CALIBRATION FLOOR FROM A SHARED MODEL ERROR
Two capacitance readings of a SiC MOS capacitor

1. From the curve to a linear reading

System: a model MOS capacitor on 4H-SiC. All capacitances are per area, and q is the elementary charge. D is the interface trap density per area and energy.

Premises:
– D is constant over the energies where the trap occupation changes. A shift of the Fermi level by dE then fills D dE traps per area, so traps that follow the signal add the capacitance q²D.
– At low frequency all these traps follow. The trap capacitance is parallel to the semiconductor capacitance C_s, and both are in series with the oxide capacitance C_ox.
– C_ox and the surface potential are known without error. All readings are taken at the same surface potential.

Let r = C_LF/C_ox be the normalised low-frequency capacitance. The series circuit gives

r/(1 − r) = (C_s + q²D)/C_ox.

The simulator supplies a value c_s for C_s/C_ox. The true ratio is c_s + δ, where δ is the simulator's error. Subtract c_s and add reading noise ε:

y = r/(1 − r) − c_s = sD + δ + ε,  s = q²/C_ox.

The same δ enters each reading, because each reduction uses the same c_s. A new reading brings a new ε.

Statistical premises: D, δ and all ε are independent Gaussian variables.
– D has prior mean D₀ and variance P₀.
– δ has mean 0 and variance τ².
– Each ε has mean 0 and variance σ², also after the reduction from r to y.
– All variances are known, and P₀, τ² and σ² are positive.

2. Why two readings

With one reading, δ and ε enter through their sum, of variance τ² + σ². A shared error then looks like noise. Two readings are the smallest set that separates them: given D, their covariance matrix is

| τ² + σ²   τ²      |
| τ²        τ² + σ² |

Its off-diagonal element is the shared part.

3. Closed solution for two readings

Change to the mean and the difference:

m = (y₁ + y₂)/2 = sD + δ + (ε₁ + ε₂)/2
d = y₁ − y₂ = ε₁ − ε₂

Given D, the covariance of m and d is (σ² − σ²)/2 = 0. As linear combinations of the independent Gaussian variables δ, ε₁ and ε₂, up to the constant sD, they are jointly Gaussian, hence independent. The difference contains neither D nor δ, so it carries no information on D. The mean carries all of it, with variance

v₂ = τ² + σ²/2.

Multiply prior and likelihood. Up to a constant, the exponent is

−(D − D₀)²/(2P₀) − (m − sD)²/(2v₂).

The coefficient of −D²/2 is the inverse posterior variance:

1/P₂ = 1/P₀ + s²/v₂.

The maximum of the exponent is the posterior mean:

D̂ = P₂ (D₀/P₀ + s m/v₂).

Averaging halves σ² and leaves τ² whole. For σ → 0 the two readings coincide, and the variance still stays at

P_∞ = [1/P₀ + s²/τ²]⁻¹ = P₀τ²/(τ² + s²P₀).

This is the floor.

4. Numbers

Assumed model parameters:
– oxide thickness 50 nm, relative permittivity 3.9
– simulated semiconductor capacitance c_s = 0.4
– prior mean D₀ = 2 × 10¹¹ cm⁻² eV⁻¹, prior standard deviation √P₀ = 10¹¹ cm⁻² eV⁻¹
– noise σ = 0.06, discrepancy τ = 0.05, both in units of C_ox

Made-up readings: r₁ = 0.53 and r₂ = 0.51.

Steps:
– s = q²/C_ox = 2.32 × 10⁻¹² cm² eV
– y₁ = 0.728, y₂ = 0.641, mean m = 0.684
– v₂ = 0.00430
– D̂ = 2.88 × 10¹¹ cm⁻² eV⁻¹
– √P₂ = 2.72 × 10¹⁰ cm⁻² eV⁻¹
– floor √P_∞ = 2.11 × 10¹⁰ cm⁻² eV⁻¹

These values belong to the model capacitor with its assumed parameters.

5. Comparison with the general statement

Take N readings with mean m_N. The mean contains sD + δ plus averaged noise of variance σ²/N. Each deviation y_i − m_N contains noise alone. Its covariance with the averaged noise is σ²/N − σ²/N = 0. The deviations therefore carry no information on D, as d did above. The same product of prior and likelihood gives

P_N = [1/P₀ + s²/(τ² + σ²/N)]⁻¹.

– N = 2 returns the closed solution of section 3.
– Two readings with noise variance 2σ²/N each have the same v, hence the same posterior variance, as N readings with noise variance σ². The two-reading model thus covers every N.
– The limit N → ∞ of the general formula is the limit σ → 0 of the two-reading formula. Both give P_∞.
– P_N falls steadily with N, because τ² + σ²/N does. It stays above P_∞, which is positive for τ > 0, P₀ > 0 and finite s.

6. What the data do learn

Treat D and δ as two joint unknowns. The inverse of their posterior covariance matrix is

| 1/P₀ + Ns²/σ²   Ns/σ²        |
| Ns/σ²           1/τ² + N/σ²  |

Inverting it returns P_N as the variance of D. The same inverse gives the variance of the sum sD + δ:

[1/(s²P₀ + τ²) + N/σ²]⁻¹ → 0 for N → ∞.

So the sum becomes sharp while its split does not. The data cannot tell a higher trap density from a semiconductor capacitance that the simulator sets too low. The priors of D and δ alone divide the sum, and this division fixes the floor.

7. Leaving the discrepancy out

A calibration that sets τ = 0 reports

Q_N = [1/P₀ + Ns²/σ²]⁻¹,

which tends to zero for s ≠ 0. Comparison with P_∞ shows that Q_N lies below the floor as soon as

N > σ²/τ².

Here σ²/τ² = 1.44, so two readings suffice for a reported variance below the floor.

Standard deviations in cm⁻² eV⁻¹:

N | with discrepancy, √P_N | discrepancy left out, √Q_N
1 | 3.19 × 10¹⁰ | 2.50 × 10¹⁰
2 | 2.72 × 10¹⁰ | 1.80 × 10¹⁰
10 | 2.25 × 10¹⁰ | 8.15 × 10⁹
100 | 2.12 × 10¹⁰ | 2.59 × 10⁹
∞ | 2.11 × 10¹⁰ | 0

At N = 100 the standard deviation with discrepancy is 8.20 times the reported one.

The standard deviation with discrepancy levels off at the floor, while the reported one crosses the floor at N = σ²/τ² and keeps falling. Plotted are √P_N and √Q_N against the number of readings, with N drawn as a continuous variable. Held fixed are σ = 0.06 and τ = 0.05 in units of C_ox, the prior standard deviation √P₀ = 10¹¹ cm⁻² eV⁻¹ and the oxide thickness of 50 nm.

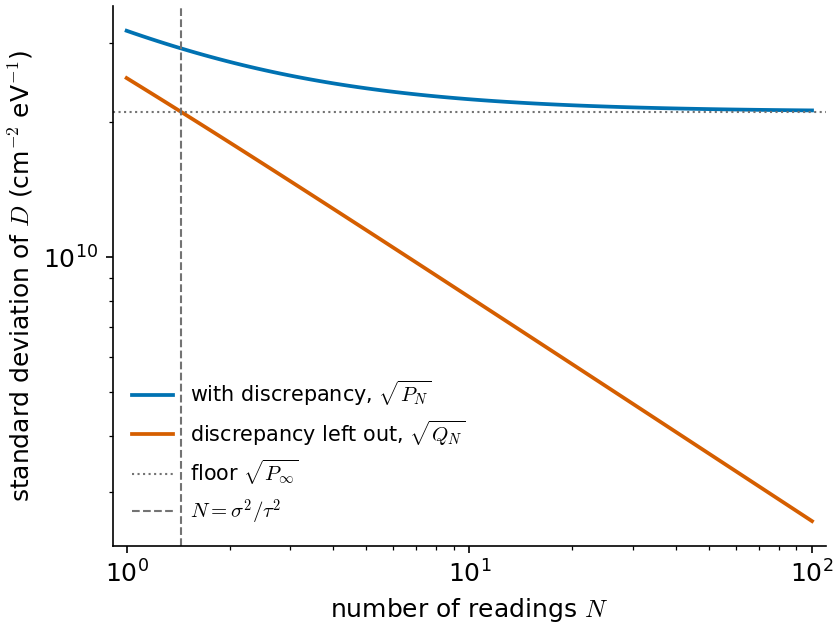

8. Removing the floor with a second kind of reading

The floor rests on equal sensitivity in all readings. Replace one of the two by a high-frequency reading at the same surface potential. Premises: no trap follows at high frequency, C_s is the same as before, and the noise variance after reduction is again σ². Then

y = sD + δ + ε (low frequency)
z = δ + η (high frequency)

The sensitivities are s and 0, and the covariance matrix is that of section 2. The information on D is s² times the first diagonal element of the inverse matrix:

I = s²(σ² + τ²)/[σ²(σ² + 2τ²)].

For σ → 0 it grows without bound as s²/(2σ²), so the floor is gone: z measures δ, and y − z is free of it.

For n such pairs, average each kind and replace σ² by σ²/n. Compare with 2n low-frequency readings, whose information is s²/[τ² + σ²/(2n)]. The ratio of the two is

I_pairs/I_low = (σ²/n + τ²)/(2σ²/n).

It exceeds 1 when n > σ²/τ². In the model:
– one pair: √P = 2.94 × 10¹⁰ cm⁻² eV⁻¹, against 2.72 × 10¹⁰ for two low-frequency readings. The pair is worse.
– two pairs: 2.24 × 10¹⁰ cm⁻² eV⁻¹, against 2.44 × 10¹⁰ for four low-frequency readings. The pairs are better.
– 100 pairs: 3.64 × 10⁹ cm⁻² eV⁻¹, below the floor of the low-frequency readings.

9. Problems

Problem 1. How many low-frequency readings bring P_N to within a fraction η = 0.1 of the floor, P_N ≤ (1 + η)P_∞?

Solution. Write A = s²P₀. Then P_N/P₀ = v/(v + A) with v = τ² + σ²/N. Solving for N gives, for ητ² < A,

N ≥ σ²(A − ητ²)/[ητ²(A + τ²)].

The right side is 13.7, so N = 14 readings are needed.

Problem 2. The oxide is made half as thick. The simulator's error in C_s keeps its standard deviation in absolute units, and the prior of D is unchanged. What happens to the floor?

Solution. C_ox doubles. Both s = q²/C_ox and τ, the error in units of C_ox, are halved. The floor contains them through s²/τ² alone, so it is unchanged.